Put a light charge on a circular orbit around an infinitely heavy, opposite one. In atomic units, with unit mass and charges and the angular velocity held at $\Omega=1$, the nonrelativistic radius is 1 bohr. Relativity changes the balance to $\gamma r=1/r^2$, so $r^3=\sqrt{1-r^2/c^2}$ and

$$c^2(1-r)=\frac16+\frac{1}{72\,c^2}+\dots$$

The orbit shrinks, and the intercept $1/6$ is purely kinematic. The heavy partner stands still, so there is no second current to interact with.

Now let the partner move. Take masses $m_1=1$ and $m_2=3$, reduced mass $\mu=3/4$, and $\Omega=\mu^{-1/2}$, which again makes the nonrelativistic separation 1 bohr. For circular orbits with angular momentum $L$, the spin-free Hamiltonian at order $1/c^2$ gains a current-current term

$$-\frac{\eta L^2}{m_1m_2c^2r^3}.$$

Its strength $\eta$ is invisible in the heavy limit, where the prefactor vanishes. Here it can be measured against a classical standard: the separation $r$ at which the Lorentz forces from the partner's retarded fields hold both charges on their circles. This standard keeps the radial force and disregards the tangential one, which describes radiation.

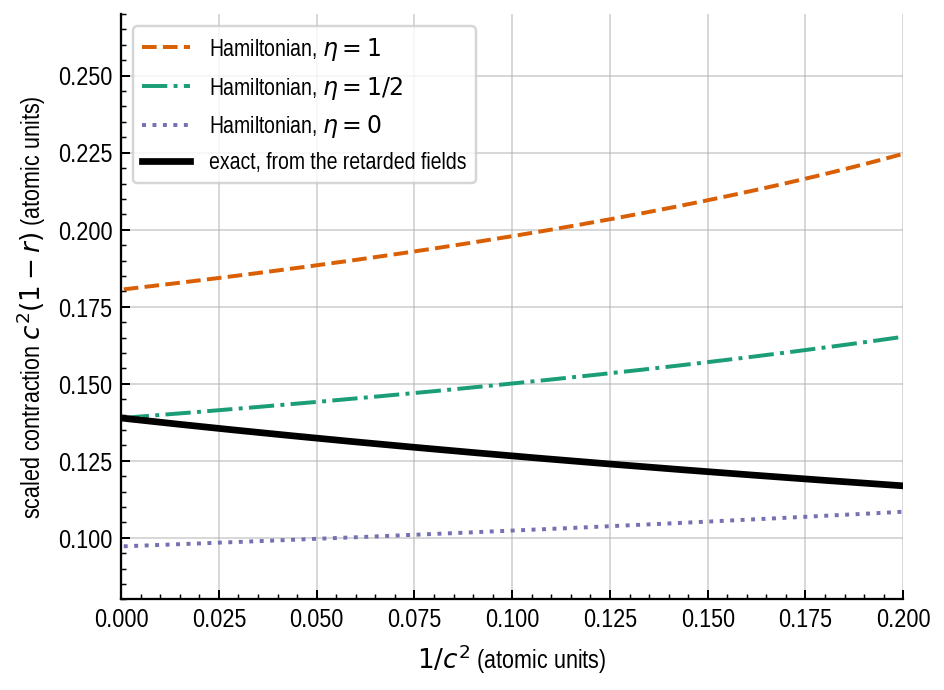

The speed of light serves as a dial, and plotting $c^2(1-r)$ turns the leading correction into an intercept. To first order in $1/c^2$, the Hamiltonian gives

$$y_0=\frac{\mu^2}{6}\left(\frac1{m_1^3}+\frac1{m_2^3}\right)+\frac{\eta\,\mu}{3m_1m_2}=\frac{7}{72}+\frac{\eta}{12}.$$

The first term is the heavy-limit result carried over, now with a kinetic contribution from each particle; for $m_1=1$ and $m_2\to\infty$ it returns to $1/6$. The second term is new. It sets the spacing of the coloured curves on the left axis: from dotted to dashed, $\eta$ grows by 1 and the intercept by $1/12\approx0.083$.

Follow the thick black curve to the left axis, read its height $y_0$, and invert:

$$\eta=12\,y_0-\frac76 .$$

A reading error of 0.001 moves the answer by only 0.012, so the three candidates in the legend are easily told apart.

The result has a direct meaning in terms of photon exchange. The Gaunt form, $\eta=1$, lets the full product of the two currents act instantaneously. The Coulomb gauge admits only the components transverse to the photon momentum, which in position space replaces $\delta_{ij}/r$ by $(\delta_{ij}+\hat r_i\hat r_j)/2r$. On a circular orbit the momenta are perpendicular to $\hat{\mathbf r}$, so only the $\delta_{ij}$ part survives. Its coefficient is the number you have just extracted from classical retarded fields.

The extraction has to be made at the axis. At $1/c^2=0.10$, interpolate the black curve between the dotted and dash-dotted ones: the apparent $\eta$ is already down to about a quarter. Farther right it keeps falling, and at the edge the black curve runs close to the curve with no current interaction at all. This drift is not a changing coupling. It measures what a Hamiltonian truncated at $1/c^2$ leaves out.

The heavy limit shows how unreliable the slopes of such a Hamiltonian are. If its kinetic energy is cut off after the $p^4$ term, the expansion becomes

$$c^2(1-r)=\frac16+\frac{5}{36\,c^2}+\dots$$

The intercept is untouched, but the slope is ten times the correct $1/72$. The same cut is made in all three coloured curves, which also lack the interaction terms of order $1/c^4$. The distance between black and dash-dotted combines both omissions, and the plot does not separate them.

One feature of the familiar limit therefore fails to carry over. With a fixed centre, the exact scaled contraction starts out rising gently with $1/c^2$; for these two moving charges it falls throughout the plotted range. What does carry over is the use of the intercept to test the $1/c^2$ Hamiltonian. At the physical value $c\approx137$, $1/c^2$ is about $5\times10^{-5}$, which on this scale lies practically on the left axis, where $\eta$ was read.